# The Van Vleck contact transformation to second order

A contact transformation is a unitary change of basis that removes, order by order, the coupling between groups of zeroth-order states. Each group is left with an effective Hamiltonian of its own. At every **Predict** prompt, work out the next step before reading on.

## 1. Premises and conventions

The Hamiltonian is ordered by a real parameter $\lambda$:

$$H=H_0+\lambda H_1+\lambda^2H_2 . \tag{1}$$

The derivation rests on three premises.

1. $H_0$, $H_1$ and $H_2$ are Hermitian, and $H_0$ has a complete orthonormal set of eigenstates with discrete energies, $H_0|a\rangle=E_a|a\rangle$.
2. These states are divided into groups called **blocks**. States of different blocks have different energies. Within a block the energies may be equal or unequal.
3. Expansions are formal power series in $\lambda$, and the sums over intermediate states in their coefficients are finite or convergent.

The labels $a$ and $b$ denote states of one block, and $k$ denotes a state outside that block. Any operator $Y$ splits as

$$Y=Y^{\mathrm D}+Y^{\mathrm X}.$$

The **block part** $Y^{\mathrm D}$ keeps the matrix elements within blocks, and the **inter-block part** $Y^{\mathrm X}$ keeps those between different blocks.

> **Predict.** Can the product of a block operator and an inter-block operator have a matrix element within a block? Can the product of two inter-block operators?

In $\langle a|Y^{\mathrm D}Z^{\mathrm X}|b\rangle$ the first factor needs an intermediate state inside the block, and the second needs one outside it. No state meets both demands, so the element is zero. The same holds with the factors reversed. Two inter-block operators can lead from $b$ out to $k$ and back to $a$, so their product can have a block part.

We seek a transformed Hamiltonian

$$\tilde H=e^{iS}He^{-iS},\qquad S=\lambda S_1+\lambda^2S_2+\dots, \tag{2}$$

with no inter-block part through order $\lambda^2$. The generator $S$ is to be Hermitian. Then $e^{iS}$ is unitary and $\tilde H$ has the same eigenvalues as $H$: if $\tilde H|\phi\rangle=E|\phi\rangle$, then $e^{-iS}|\phi\rangle$ is an eigenstate of $H$ with energy $E$. As a convention we give $S$ no block part, $S^{\mathrm D}=0$.

## 2. Sorting the transformation by order

Define $f(t)=e^{itS}He^{-itS}$. Differentiating the two exponentials gives $f'(t)=i[S,f(t)]$, and differentiating again gives $f''(t)=-[S,[S,f(t)]]$. The Taylor series about $t=0$, evaluated at $t=1$, is

$$\tilde H=H+i[S,H]-\tfrac12[S,[S,H]]+\dots \tag{3}$$

Each further term contains at least three factors of $S$ and so begins at order $\lambda^3$.

> **Predict.** Insert the series for $H$ and $S$. Which terms carry $\lambda$, and which four terms carry $\lambda^2$?

The order of a term is the sum of the subscripts in it. Writing $\tilde H=H_0+\lambda\tilde H_1+\lambda^2\tilde H_2+\dots$, we find

$$\tilde H_1=H_1+i[S_1,H_0], \tag{4}$$

$$\tilde H_2=H_2+i[S_1,H_1]-\tfrac12[S_1,[S_1,H_0]]+i[S_2,H_0]. \tag{5}$$

At each order $j$ the new unknown $S_j$ enters through the single term $i[S_j,H_0]$. The same kind of equation therefore has to be solved at every order.

## 3. First order: finding the generator

Let $H_0$ act to the right in $S_1H_0$ and to the left in $H_0S_1$. This gives

$$\langle a|\,i[S_1,H_0]\,|k\rangle=(E_k-E_a)\,\langle a|iS_1|k\rangle .$$

> **Predict.** Which value of $\langle a|iS_1|k\rangle$ makes $\langle a|\tilde H_1|k\rangle$ vanish? Watch the sign of the denominator.

By (4) the condition is $\langle a|H_1|k\rangle+(E_k-E_a)\langle a|iS_1|k\rangle=0$. Premise 2 allows division by the energy difference, so

$$\langle a|iS_1|k\rangle=\frac{\langle a|H_1|k\rangle}{E_a-E_k},\qquad \langle a|iS_1|b\rangle=0 . \tag{6}$$

The denominator is the energy of the row state minus the energy of the column state. Exchanging $a$ and $k$ and taking the complex conjugate leaves the numerator unchanged, because $H_1$ is Hermitian, and reverses the denominator. Thus $iS_1$ is anti-Hermitian and $S_1$ is Hermitian, as required.

Within a block the commutator $[S_1,H_0]$ vanishes, since $S_1$ has no elements there and $H_0$ is diagonal. In operator form,

$$i[S_1,H_0]=-H_1^{\mathrm X},\qquad \tilde H_1=H_1^{\mathrm D}. \tag{7}$$

The inter-block part of $H_1$ has been cancelled, and its block part is untouched.

## 4. Second order: the factor one half

> **Predict.** Use (7) inside the double commutator of (5). Does the result cancel $i[S_1,H_1^{\mathrm X}]$ completely, cancel part of it, or add to it?

Since $i^2=-1$, the double commutator can be written as

$$-\tfrac12[S_1,[S_1,H_0]]=\tfrac12\,i\big[S_1,\,i[S_1,H_0]\big]=-\tfrac12\,i[S_1,H_1^{\mathrm X}].$$

The single commutator in (5) is $i[S_1,H_1^{\mathrm D}]+i[S_1,H_1^{\mathrm X}]$. The double commutator cancels half of its second piece, which leaves

$$\tilde H_2=W+i[S_2,H_0],\qquad W=H_2+i[S_1,H_1^{\mathrm D}]+\tfrac12\,i[S_1,H_1^{\mathrm X}]. \tag{8}$$

The operator $W$ is Hermitian, because $i$ times the commutator of two Hermitian operators is Hermitian. Equation (8) has the form of (4), with $W$ in place of $H_1$. The argument of Section 3 therefore applies again: the choice

$$\langle a|iS_2|k\rangle=\frac{\langle a|W|k\rangle}{E_a-E_k}$$

removes $W^{\mathrm X}$ and leaves $\tilde H_2=W^{\mathrm D}$.

> **Predict.** Which of the three terms of $W$ has no block part?

It is $i[S_1,H_1^{\mathrm D}]$. This term consists of products of an inter-block operator with a block operator, and Section 1 showed that such products have no elements within a block. Hence

$$\tilde H_2=H_2^{\mathrm D}+\tfrac12\,[iS_1,H_1^{\mathrm X}]^{\mathrm D}. \tag{9}$$

The generator $S_2$ is needed to clear the inter-block elements at second order, but it does not appear in (9).

## 5. The effective Hamiltonian

Insert a complete set of states into the commutator in (9). Both factors are inter-block operators, so the intermediate states lie outside the block of $a$ and $b$:

$$\langle a|[iS_1,H_1^{\mathrm X}]|b\rangle=\sum_k\Big(\langle a|iS_1|k\rangle\langle k|H_1|b\rangle-\langle a|H_1|k\rangle\langle k|iS_1|b\rangle\Big).$$

> **Predict.** Substitute (6) in both products. Do the two energy denominators enter with the same sign or with opposite signs?

The first product carries $1/(E_a-E_k)$. The second carries $-1/(E_k-E_b)$, which equals $+1/(E_b-E_k)$. Written with the block energy first, the two fractions add.

Define $H_{\mathrm{eff}}=H_0+\lambda\tilde H_1+\lambda^2\tilde H_2$ and set $\lambda=1$, so that the strengths of the perturbations reside in $H_1$ and $H_2$. The result is

$$\boxed{\begin{aligned}\langle a|H_{\mathrm{eff}}|b\rangle={}&E_a\delta_{ab}+\langle a|H_1+H_2|b\rangle\\&+\frac12\sum_{k\notin\text{block}}\langle a|H_1|k\rangle\langle k|H_1|b\rangle\left[\frac1{E_a-E_k}+\frac1{E_b-E_k}\right]\end{aligned}} \tag{10}$$

It holds under premises 1 to 3, through second order. Three consequences follow.

- The bracket is real and symmetric in $a$ and $b$, so $H_{\mathrm{eff}}$ is Hermitian even when $E_a\ne E_b$.
- No denominator contains the difference of two energies of the same block. Degenerate states within a block cause no divergence.
- Diagonalising each block gives the eigenvalues of $H$ through order $\lambda^2$. For a finite matrix, Weyl's inequality bounds the error of each eigenvalue by the norm of the omitted remainder, which is of order $\lambda^3$.

> **Predict.** What does (10) become for a block with a single state?

With $a=b$ the two fractions are equal and cancel the factor one half:

$$E=E_a+\langle a|H_1+H_2|a\rangle+\sum_{k\ne a}\frac{|\langle a|H_1|k\rangle|^2}{E_a-E_k}. \tag{11}$$

To check the sign, take two levels $E_a<E_k$ coupled by a real off-diagonal element $\lambda V$. The lower root of the secular equation is

$$\frac{E_a+E_k}{2}-\sqrt{\frac{(E_k-E_a)^2}{4}+\lambda^2V^2}=E_a+\frac{\lambda^2V^2}{E_a-E_k}+O(\lambda^4).$$

The lower level is pushed down by the amount that (11) gives.

## 6. The generator in ladder operators

For molecular vibrations, take $H_0$ to be a set of harmonic oscillators with angular frequencies $\omega_r$:

$$H_0=\sum_r\hbar\omega_r\left(A_r^\dagger A_r+\tfrac12\right),\qquad [A_r,A_s^\dagger]=\delta_{rs},\qquad [A_r,A_s]=0 .$$

The number operator $A_r^\dagger A_r$ has eigenvalues $n_r$. The dimensionless coordinates and momenta are $q_r=(A_r+A_r^\dagger)/\sqrt2$ and $p_r=i(A_r^\dagger-A_r)/\sqrt2$. With the commutation rules, any polynomial in them can be arranged as a sum of monomials with the creation operators on the left:

$$H_1=\sum_M C_M M,\qquad M=\prod_r(A_r^\dagger)^{\mu_r}A_r^{\nu_r}.$$

The monomial $M$ changes $n_r$ by $m_r=\mu_r-\nu_r$.

> **Predict.** Does the energy denominator in (6) depend on the state on which $M$ acts?

It does not. The commutation rules give $[H_0,A_r^\dagger]=\hbar\omega_rA_r^\dagger$ and $[H_0,A_r]=-\hbar\omega_rA_r$. By the product rule $[H_0,YZ]=[H_0,Y]Z+Y[H_0,Z]$, each factor of $M$ contributes its own frequency:

$$[H_0,M]=\hbar\Omega_M M,\qquad \Omega_M=\sum_r m_r\omega_r . \tag{12}$$

Every nonzero matrix element of $M$ thus has a row energy that exceeds its column energy by $\hbar\Omega_M$.

Let the blocks be labelled by the value of $P=\sum_r d_rn_r$, with positive integers $d_r$ chosen so that premise 2 holds. A monomial changes $P$ by the fixed amount $\sum_r d_rm_r$. It is a block operator if this amount is zero and an inter-block operator otherwise. In the second case premise 2 ensures $\Omega_M\ne0$, and (6) becomes

$$\boxed{iS_1=\sum_{M\ \text{inter-block}}\frac{C_M}{\hbar\sum_r m_r\omega_r}\,M} \tag{13}$$

Each inter-block monomial of $H_1$ enters $iS_1$ divided by $\hbar$ times its frequency combination. As a check, (12) gives $[iS_1,H_0]=-\sum C_MM=-H_1^{\mathrm X}$, with the sum over the inter-block monomials, in agreement with (7).

> **Predict.** Two modes have $\omega_1=2\omega_2$. What must be done with the monomial $A_1^\dagger A_2^2$?

Its frequency combination is zero, so premise 2 requires the states it connects to share a block. The choice $P=2n_1+n_2$ achieves this. The monomial is then absent from $S_1$ and stays in $H_{\mathrm{eff}}$ as a first-order coupling.

## 7. The Hénon–Heiles model of a degenerate bend

Consider a doubly degenerate bend with dimensionless coordinates $x=\rho\cos\varphi$ and $y=\rho\sin\varphi$. The model consists of the harmonic term, the Hénon–Heiles cubic term of threefold symmetry, and an isotropic quartic term added to confine the motion:

$$H_0=\tfrac12\hbar\omega\,(p_x^2+p_y^2+x^2+y^2),$$

$$H_1=\kappa\left(\tfrac13x^3-xy^2\right)=\tfrac13\kappa\rho^3\cos3\varphi,\qquad H_2=\eta\rho^4 . \tag{14}$$

The constants $\kappa$ and $\eta$ are energies. The radial derivative of the total potential is $\rho\,(\hbar\omega+\kappa\rho\cos3\varphi+4\eta\rho^2)$. We take $\kappa^2<16\eta\hbar\omega$, so that the quadratic in parentheses has no real root. The potential then rises in every direction from a single minimum at the origin.

### Circular quanta

Define $A_\pm=(A_x\mp iA_y)/\sqrt2$. These operators obey the commutation rules of two independent oscillators, with quantum numbers $n_+$ and $n_-$. Set

$$v=n_++n_-,\qquad l=n_+-n_- .$$

The zeroth-order energy is $\hbar\omega(v+1)$, and $l$ is the eigenvalue of the vibrational angular momentum $xp_y-yp_x$. We take the states of one $v$ as a block. It contains $l=-v,-v+2,\dots,v$, and premise 2 holds because different blocks are separated by multiples of $\hbar\omega$.

The definitions give $z=x+iy=A_+^\dagger+A_-$. Since $z^3+z^{\dagger3}=2\rho^3\cos3\varphi$, we have $H_1=R+R^\dagger$ with

$$R=\frac\kappa6z^3=\frac\kappa6\left(A_+^{\dagger3}+3A_+^{\dagger2}A_-+3A_+^\dagger A_-^2+A_-^3\right). \tag{15}$$

The binomial theorem applies here because $A_+^\dagger$ and $A_-$ commute.

> **Predict.** Find the frequency combination of each monomial in (15), and write down $iS_1$.

The four combinations are $3\omega$, $\omega$, $-\omega$ and $-3\omega$. Every monomial changes $v$, so $H_1^{\mathrm D}=0$ and there is no first-order shift. The adjoint monomials have the opposite combinations. Rule (13) gives $iS_1=T-T^\dagger$, with

$$T=\frac{\kappa}{6\hbar\omega}\left(\tfrac13A_+^{\dagger3}+3A_+^{\dagger2}A_--3A_+^\dagger A_-^2-\tfrac13A_-^3\right). \tag{16}$$

### Off-diagonal elements

> **Predict.** Each monomial of $R$ and $T$ raises $l$ by 3. Do two such steps couple $l=-3$ to $l=+3$ within the block $v=3$?

Expand the commutator needed in (9):

$$[iS_1,H_1]=[T,R]-[T^\dagger,R^\dagger]+[T,R^\dagger]-[T^\dagger,R].$$

The first two terms would change $l$ by $\pm6$. But $T$ and $R$ are both polynomials in the commuting operators $A_+^\dagger$ and $A_-$, so $[T,R]=0$, and likewise $[T^\dagger,R^\dagger]=0$. There is no such coupling at second order. The last two terms conserve $l$. Since $v$ and $l$ together fix the state, the cubic contribution is diagonal within each block.

### Diagonal elements

For $a=b$ the sum in (10) has the form shown in (11). The eight monomials of $H_1$ lead from $|n_+,n_-\rangle$ to different states, so each contributes its squared matrix element divided by $-\hbar\Omega_M$. The rules $A^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$ and $A|n\rangle=\sqrt n\,|n-1\rangle$ give the following entries.

| Term of $6H_1/\kappa$ | $\Omega_M/\omega$ | Contribution in units of $\kappa^2/(36\hbar\omega)$ |
|---|---|---|
| $A_+^{\dagger3}$ | $3$ | $-\tfrac13(n_++1)(n_++2)(n_++3)$ |
| $A_+^3$ | $-3$ | $\tfrac13n_+(n_+-1)(n_+-2)$ |
| $3A_+^{\dagger2}A_-$ | $1$ | $-9(n_++1)(n_++2)\,n_-$ |
| $3A_+^2A_-^\dagger$ | $-1$ | $9n_+(n_+-1)(n_-+1)$ |

The other four terms follow by exchanging the labels $+$ and $-$.

> **Predict.** Each entry is cubic in the quantum numbers. What is the degree of their sum?

It is quadratic, because the cubic parts cancel in pairs. The first two rows add to $-(3n_+^2+3n_++2)$, and the last two add to $9(n_+^2-n_+-4n_+n_--2n_-)$. Adding the exchanged terms gives

$$6(n_+^2+n_-^2)-72n_+n_--30(n_++n_-)-4 .$$

Now substitute $n_+^2+n_-^2=(v^2+l^2)/2$ and $n_+n_-=(v^2-l^2)/4$. The cubic term shifts the level by

$$\Delta E_{\mathrm{cubic}}=\frac{\kappa^2}{36\hbar\omega}\left[-15(v+1)^2+21l^2+11\right]. \tag{17}$$

### The quartic term

By (9) we need the block part of $H_2$. With $\hat v=A_+^\dagger A_++A_-^\dagger A_-$,

$$\rho^2=zz^\dagger=(\hat v+1)+A_+^\dagger A_-^\dagger+A_+A_- .$$

All three terms conserve $l$, and they change $v$ by $0$, $+2$ and $-2$. In the square of this expression, $v$ is conserved by the square of the first term and by the two products of the second with the third. Therefore

$$\Delta E_{\mathrm{quartic}}=\eta\left[(v+1)^2+n_+n_-+(n_++1)(n_-+1)\right]=\frac\eta2\left[3(v+1)^2-l^2+1\right]. \tag{18}$$

### The level formula

Both contributions are diagonal, so adding (17) and (18) to the harmonic energy gives the eigenvalues of $H_{\mathrm{eff}}$:

$$E(v,l)=\hbar\omega(v+1)+\chi(v+1)^2+g\,l^2+G_0, \tag{19}$$

$$\chi=\frac{3\eta}{2}-\frac{5\kappa^2}{12\hbar\omega},\qquad g=\frac{7\kappa^2}{12\hbar\omega}-\frac\eta2,\qquad G_0=\frac\eta2+\frac{11\kappa^2}{36\hbar\omega}. \tag{20}$$

> **Predict.** Restore $\lambda$. Is the first correction to (19) of order $\lambda^3$?

It is not. $H_1$ changes $v$ by odd numbers, while $H_0$ and $H_2$ change it by even numbers. Suppose that each generator below order $j$ changes $v$ by numbers with the parity of its subscript, as $S_1$ does. The terms of order $j$ built from these generators then change $v$ by numbers with the parity of $j$. So does $S_j$, whose elements are those of these terms divided by energy differences. By induction, every odd order changes $v$ by an odd number and has no block part. The corrections to (19) begin at order $\lambda^4$.

## 8. Numerical illustration

Take the assumed model parameters $\hbar\omega/hc$ = 800 cm⁻¹, $\kappa/hc$ = 40 cm⁻¹ and $\eta/hc$ = 0.25 cm⁻¹, where $h$ is the Planck constant and $c$ the speed of light. They satisfy $\kappa^2<16\eta\hbar\omega$. All results below belong to this model, and energies are quoted as wavenumbers measured from the potential minimum.

> **Predict.** Within one block, does the energy rise or fall with $|l|$?

Equation (20) gives $\chi/hc$ = −0.458 cm⁻¹, $g/hc$ = 1.04 cm⁻¹ and $G_0/hc$ = 0.736 cm⁻¹. Since $g$ is positive, the energy rises with $|l|$.

For comparison, we diagonalise the full Hamiltonian (14) in the basis of Cartesian oscillator states with $n_x,n_y\le10$. Raising this limit to 11 changes each of the ten lowest eigenvalues by less than 0.0001 cm⁻¹. The eigenvalues are matched to (19) in ascending order. The members of each pair with $|l|=1$ or $2$ differ by less than 0.0001 cm⁻¹ and share a row.

| $v$ | $l$ | Equation (19), cm⁻¹ | Diagonalisation, cm⁻¹ | Diagonalisation minus (19), cm⁻¹ |
|---|---|---|---|---|
| 0 | 0 | 800.2778 | 800.2780 | 0.0002 |
| 1 | ±1 | 1599.9444 | 1599.9488 | 0.0043 |
| 2 | 0 | 2396.6111 | 2396.6570 | 0.0459 |
| 2 | ±2 | 2400.7778 | 2400.7789 | 0.0011 |
| 3 | ±1 | 3194.4444 | 3194.5433 | 0.0988 |
| 3 | ±3, lower | 3202.7778 | 3202.7326 | -0.0452 |
| 3 | ±3, upper | 3202.7778 | 3202.7819 | 0.0042 |

The pair with $l=\pm3$ is degenerate in (19), so its splitting of 0.049 cm⁻¹ belongs to the higher orders. Over the ten states, the second-order shifts from the harmonic energies have a root-mean-square value of 3.00 cm⁻¹. The remaining differences have a root-mean-square value of 0.0487 cm⁻¹.

> **Predict.** Set $\lambda=\tfrac12$, which halves $\kappa$ and divides $\eta$ by 4. By what factors do the shifts and the remaining differences fall?

By (20) the second-order shifts fall by a factor of 4. A remainder of order $\lambda^4$ should fall by a factor of about 16. Repeating the diagonalisation gives a root-mean-square difference of 0.00307 cm⁻¹, smaller by a factor of 15.9, which is close to the value 16 of a fourth-order remainder.

Do these powers of $\lambda$ hold for individual levels, and over a wider range? The plot follows the block $v=3$ on logarithmic axes, with the couplings scaled to $\lambda\kappa$ and $\lambda^2\eta$ at fixed $\hbar\omega/hc$ = 800 cm⁻¹, $\kappa/hc$ = 40 cm⁻¹ and $\eta/hc$ = 0.25 cm⁻¹. The size of the second-order shift of the $l=\pm1$ level rises with slope 2, while its remaining difference from the diagonalisation and the splitting of the $l=\pm3$ pair lie far below it and rise with slopes close to 4.

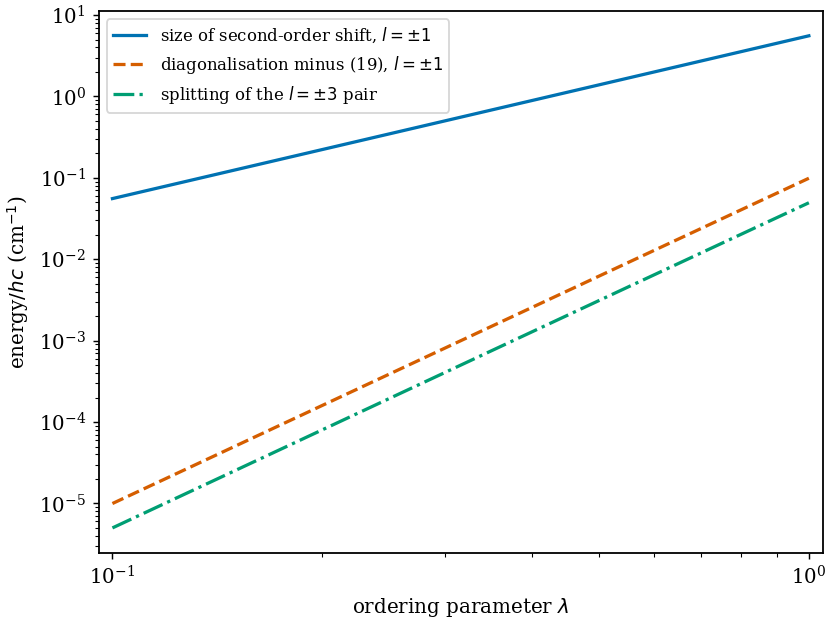

